# Counting bonds in random and chemically ordered covalent networks

**Student:** In an amorphous network $A_xB_{1-x}$ a fraction $x$ of the atoms is A. If bonding is random, why is the fraction of A–A bonds not simply $x^2$?

**Lecturer:** Because a bond joins two bond ends, and a species with more bonds per atom owns more ends. The two fractions agree when both species have the same coordination. To see this we need the premises.

1. The network has $M$ atoms, $xM$ of species A and $(1-x)M$ of species B, with $0<x<1$.
2. Each A atom has $r_A$ bonds and each B atom has $r_B$, at every composition. These numbers come from the 8−N rule: an atom with $v\ge4$ valence electrons forms $8-v$ single bonds. I write $v$ for the rule's N. We take $v\le7$, so every atom has at least one bond.
3. Every bond joins two different atoms, no two atoms share more than one bond, and no bond is left dangling.
4. $M$ goes to infinity at fixed $x$.

The mean coordination is $\langle r\rangle=xr_A+(1-x)r_B$.

**Student:** And what exactly is being counted?

**Lecturer:** Cut every bond in the middle. Each atom then carries as many ends as it has bonds, so

$$S_A=xMr_A,\qquad S_B=(1-x)Mr_B,\qquad S=S_A+S_B=M\langle r\rangle .$$

Two ends make one bond, so there are $n=S/2$ bonds, and $S$ must be even. Let $n_{AA}$, $n_{AB}$ and $n_{BB}$ be the numbers of bonds of each kind, and let $f_{ij}=n_{ij}/n$. By convention $f_{AB}$ counts every mixed bond once, whichever end is named first. Hence $f_{AA}+f_{AB}+f_{BB}=1$.

## One unknown, not three

**Student:** That still leaves two independent fractions. Do you need a separate model for each?

**Lecturer:** No, the coordinations remove one more. An A–A bond uses two A ends and an A–B bond uses one. The same holds for B, so

$$2n_{AA}+n_{AB}=S_A,\qquad 2n_{BB}+n_{AB}=S_B. \tag{1}$$

Define the share of ends that belong to A,

$$p=\frac{S_A}{S}=\frac{xr_A}{\langle r\rangle},\qquad 1-p=\frac{(1-x)r_B}{\langle r\rangle}.$$

Divide (1) by $S=2n$ and solve for the like-atom bonds:

$$f_{AA}=p-\tfrac12f_{AB},\qquad f_{BB}=1-p-\tfrac12f_{AB}. \tag{2}$$

Under our premises, any model of bonding has to supply $f_{AB}$ and nothing else. The random and the ordered network are two choices of that one number.

## The random network

**Student:** "Random" can mean many things. Which one do you mean?

**Lecturer:** All ways of joining the $S$ ends in pairs are equally likely. One way to draw such a pairing is to shuffle the ends into a row and join the first to the second, the third to the fourth, and so on.

Look at one bond in that row. Its first end belongs to A with probability $S_A/S$. Given that, $S_A-1$ of the remaining $S-1$ ends belong to A. The probability that the bond is A–A is therefore

$$P_2=\frac{S_A(S_A-1)}{S(S-1)}.$$

A mixed bond can arise in two orders, A first or B first, so its probability is

$$P_{AB}=\frac{2S_AS_B}{S(S-1)}.$$

Every position in the row has the same probabilities, so these are also the mean fractions of bonds. Now let $M\to\infty$ with $S_A/S=p$ fixed. The subtracted ones drop out:

$$f_{AA}=p^2=\left(\frac{xr_A}{\langle r\rangle}\right)^2,\qquad f_{AB}=2p(1-p)=\frac{2x(1-x)r_Ar_B}{\langle r\rangle^2}. \tag{3}$$

Equation (2) provides a check: $p-p(1-p)=p^2$. It also gives $f_{BB}=(1-p)^2$.

**Student:** Show me a case where my $x^2$ fails.

**Lecturer:** Take $x=1/2$, $r_A=4$ and $r_B=2$. Then $\langle r\rangle=3$ and $p=2/3$, so $f_{AA}=4/9$, whereas $x^2=1/4$. Half the atoms are A, but they own two thirds of the ends.

**Student:** You computed a mean over many networks. I have one sample. Why should it show the mean?

**Lecturer:** We can compute the spread. Write $n_{AA}$ as a sum of $n$ indicators, each equal to one if its bond is A–A and zero otherwise. In the mean of $n_{AA}^2$, the $n$ diagonal terms each give $P_2$. The $n(n-1)$ terms with two different bonds each give the probability that four different ends all belong to A,

$$P_4=\frac{S_A(S_A-1)(S_A-2)(S_A-3)}{S(S-1)(S-2)(S-3)}.$$

The variance of the number of A–A bonds is therefore

$$\sigma^2=nP_2+n(n-1)P_4-n^2P_2^2. \tag{4}$$

Divide by $n^2$ to get the variance of the fraction $f_{AA}$. In the limit $P_2\to p^2$, $P_4\to p^4$ and $1/n\to0$, so the variance tends to $p^4-p^4=0$. By Chebyshev's inequality, the probability that one network deviates from $p^2$ by more than any fixed amount tends to zero. Equation (2) carries the conclusion over to the other two fractions.

**Student:** But your shuffle can join an atom to itself, or join two atoms twice. You forbade both in premise 3.

**Lecturer:** We have to show that repairing those cases leaves the fractions unchanged. Let $R$ be the larger of $r_A$ and $r_B$. Two given ends are joined with probability $1/(S-1)$, and an atom has at most $R(R-1)/2$ pairs of ends. The mean number of self-bonds is then at most

$$\frac{M R(R-1)}{2(S-1)}\;\to\;\frac{R(R-1)}{2\langle r\rangle}.$$

This bound stays finite while the number of bonds grows without limit.

For double bonds, two given disjoint pairs of ends are both joined with probability $1/[(S-1)(S-3)]$. There are fewer than $M^2/2$ pairs of atoms, and each pair of atoms offers at most $R^4/2$ ways to choose two such connections. The mean number of repeated connections is therefore below $M^2R^4/[4(S-1)(S-3)]$, which tends to the finite value $R^4/(4\langle r\rangle^2)$.

**Student:** Finite, but not zero. How do you remove them?

**Lecturer:** By swaps. Take a faulty bond $u$–$v$ and a remote bond $s$–$t$, where neither $s$ nor $t$ is $u$ or $v$ or bonded to them. Replace the two bonds by $u$–$s$ and $v$–$t$. Every atom keeps its coordination. A remote bond exists in a large network, because the number of bonds touching $u$, $v$ and their neighbours is bounded by a number that depends on $R$ alone.

Treat the self-bonds first, then the repeated bonds. A swap of a self-bond can create at most one new repeated bond, namely when $s$–$t$ is itself a self-bond. A swap in the second stage creates no fault. The mean number of swaps thus stays finite, and each alters two bonds. The mean fraction of altered bonds tends to zero, and (3) stands.

**Student:** I am still uneasy. Atoms sit in space, and a shuffle of ends knows nothing about space.

**Lecturer:** Equation (3) is a statement about the ensemble I defined. For $r_A=r_B$ there is a second route that lets you keep whatever geometry you like. Fix any network in which all sites have the same coordination, and distribute the $xM$ A atoms over its $M$ sites at random. The two sites of a given bond are both occupied by A with probability

$$\frac{xM(xM-1)}{M(M-1)}\;\to\;x^2 .$$

With equal coordinations $p=x$, so this mean agrees with (3). Rings and bond angles did not enter.

## The chemically ordered network

**Student:** Now the other model. How can a disordered network be "ordered"?

**Lecturer:** The word refers to who bonds to whom, not to where the atoms sit. A chemically ordered network is one that has the largest number of A–B bonds its composition and coordinations permit.

**Student:** Why would a network want that?

**Lecturer:** Add one energetic premise. Let each bond lower the energy by a fixed amount $E_{AA}$, $E_{AB}$ or $E_{BB}$, and let nothing else depend on the arrangement. The energy is

$$U=-n_{AA}E_{AA}-n_{AB}E_{AB}-n_{BB}E_{BB}.$$

Eliminate $n_{AA}$ and $n_{BB}$ with (1):

$$U=-\tfrac12\left(S_AE_{AA}+S_BE_{BB}\right)-n_{AB}\left[E_{AB}-\tfrac12(E_{AA}+E_{BB})\right]. \tag{5}$$

The first term is fixed by composition. If the square bracket is positive, the lowest energy belongs to the largest $n_{AB}$.

**Student:** So A–B must be the strongest of the three bonds?

**Lecturer:** No. It must be stronger than the average of the other two. Turning one A–A and one B–B bond into two A–B bonds changes the energy by minus twice the bracket, so the average is what matters.

**Student:** Then how large can $n_{AB}$ be?

**Lecturer:** Each A–B bond uses one A end and one B end, so $n_{AB}$ exceeds neither $S_A$ nor $S_B$:

$$n_{AB}\le\min(S_A,S_B).$$

**Student:** An upper bound is not a value. Can it be reached?

**Lecturer:** Yes, by construction. Suppose A has fewer ends. Join every A end to some B end. That leaves $S_B-S_A$ ends of B. Since $S_B-S_A=S-2S_A$ and $S$ is even, this number is even, and the leftover ends can be joined among themselves. If B has fewer ends, exchange the names.

Self-bonds and repeated bonds are again removed by swaps, this time between two bonds of the same kind. For two A–B bonds, exchange their B partners. For two bonds within the majority species, use the earlier swap. Neither changes $n_{AA}$, $n_{AB}$ or $n_{BB}$. At fixed $x$, each kind of bond that is present grows in number in proportion to $M$, so a remote partner of the same kind is available in a large network. The bound is reached.

Divide by $n=M\langle r\rangle/2$:

$$f_{AB}=\frac{2\min[xr_A,(1-x)r_B]}{\langle r\rangle}=2\min(p,1-p). \tag{6}$$

**Student:** And the bonds that are left over?

**Lecturer:** Equation (2) settles them. For $p\le1/2$,

$$f_{AA}=0,\qquad f_{AB}=2p,\qquad f_{BB}=1-2p.$$

For $p\ge1/2$ the roles are reversed: $f_{BB}=0$, $f_{AB}=2(1-p)$ and $f_{AA}=2p-1$. An ordered network contains like-atom bonds of at most one species.

**Student:** When are there none at all?

**Lecturer:** When $2\min(p,1-p)=1$, which requires $p=1/2$. The two species then own equally many ends, $xr_A=(1-x)r_B$. Solving for $x$ gives

$$x_c=\frac{r_B}{r_A+r_B}. \tag{7}$$

For $r_A=4$ and $r_B=2$ this is $x_c=1/3$, the composition $AB_2$. With silicon as A and oxygen as B, the 8−N rule gives these coordinations, and the composition is that of SiO$_2$.

**Student:** Suppose my network contains a five-membered ring. Can it be fully ordered at $x_c$?

**Lecturer:** It cannot. If every bond is A–B, the species alternate as you walk around a ring. You return to the starting species after an even number of steps, so every ring has an even number of members. A ring with an odd number of members must contain at least one like-atom bond.

This does not contradict (6), because there we were free to choose the connections. If the network is fixed beforehand and contains odd rings, the value $f_{AB}=1$ is out of reach, and (6) remains an upper bound.

## How far apart are the two models?

**Student:** With few A atoms, each is surrounded by B anyway. Do the models differ there?

**Lecturer:** Compare them at the same $p$. Since $p(1-p)$ is the product of the smaller and the larger share,

$$\frac{f_{AB}^{\rm ordered}}{f_{AB}^{\rm random}}=\frac{2\min(p,1-p)}{2p(1-p)}=\frac{1}{\max(p,1-p)}. \tag{8}$$

The ratio tends to 1 when either species becomes rare, which confirms your intuition. It is largest at $p=1/2$, where it equals 2: the ordered network has $f_{AB}=1$ and the random one has $f_{AB}=1/2$.

The two curves leave the origin together and then separate: the ordered one rises in a straight line to 1, while the random one bends over and levels off at 1/2. Plotted is the fraction of A–B bonds in the limit of infinite $M$ against the smaller of the two shares of bond ends, $\min(p,1-p)$, so the right edge is the composition $x_c$. In this variable the curves are the same for all coordinations $r_A$ and $r_B$.

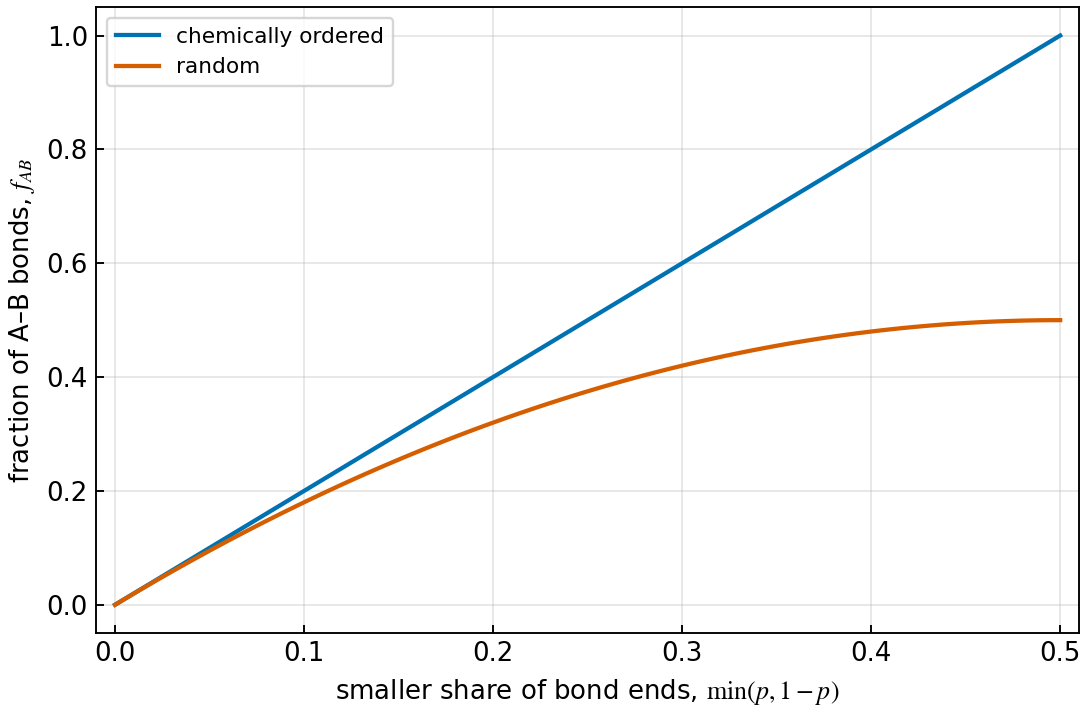

**Student:** Could a random network exceed one half at some other composition?

**Lecturer:** No, because

$$\tfrac12-2p(1-p)=\tfrac12(1-2p)^2\ge0 .$$

Both models have their largest share of mixed bonds at $x_c$. The random curve has a smooth maximum there. As a function of $p$, the ordered one has a kink, where its slope jumps from $+2$ to $-2$.

## Amorphous silicon–carbon

**Student:** Let us do a-Si$_{1-x}$C$_x$. Which species is A?

**Lecturer:** Carbon, since $x$ is its fraction. Both elements have four valence electrons, so the rule gives $r_A=r_B=4$. We take the network to be fully bonded, with every atom fourfold and no hydrogen. Then $\langle r\rangle=4$ and $p=x$ at every composition. The random network has

$$f_{\rm CC}=x^2,\qquad f_{\rm SiC}=2x(1-x),\qquad f_{\rm SiSi}=(1-x)^2,$$

and the ordered one has $f_{\rm SiC}=2\min(x,1-x)$ with $x_c=1/2$.

**Student:** So here my $x^2$ was right.

**Lecturer:** For the random network with equal coordinations, yes. For the ordered network with $x\le1/2$ the C–C fraction is zero.

**Student:** Give me numbers for a model I could put on a computer.

**Lecturer:** Take 1000 atoms with carbon fraction $x=$ 0.3. That makes 300 carbon and 700 silicon atoms, joined by 2000 bonds. The composition lies below $x_c$, so carbon is the minority species.

To convert bonds into neighbours, note that a C–C bond gives two carbon atoms one carbon neighbour each, while an Si–C bond gives one silicon atom one carbon neighbour. The mean number of carbon neighbours is thus $2n_{\rm CC}/(xM)$ for a carbon atom and $n_{\rm SiC}/[(1-x)M]$ for a silicon atom. With the fractions from (3) and (6):

| Quantity | Random | Ordered |
|---|---|---|
| fraction of C–C bonds | 0.0900 | 0 |
| fraction of Si–C bonds | 0.420 | 0.600 |
| fraction of Si–Si bonds | 0.490 | 0.400 |
| carbon neighbours per C atom | 1.20 | 0 |
| carbon neighbours per Si atom | 1.20 | 1.71 |

**Student:** You used the limit of infinite $M$ for a finite model. Could a random network of this size pass for an ordered one by chance?

**Lecturer:** Use the finite-size formulas for the shuffled ends, before any repair of faulty bonds. The mean number of C–C bonds is $nP_2=$ 179.9, against 180.0 from the limiting fraction. Equation (4) gives a standard deviation of 9.4 bonds. The ordered network has no C–C bond, which lies more than ten standard deviations below the random mean. By Chebyshev's inequality, a random pairing deviates that far with a probability below one in a hundred. In this model, counting the C–C bonds therefore distinguishes the two kinds of network.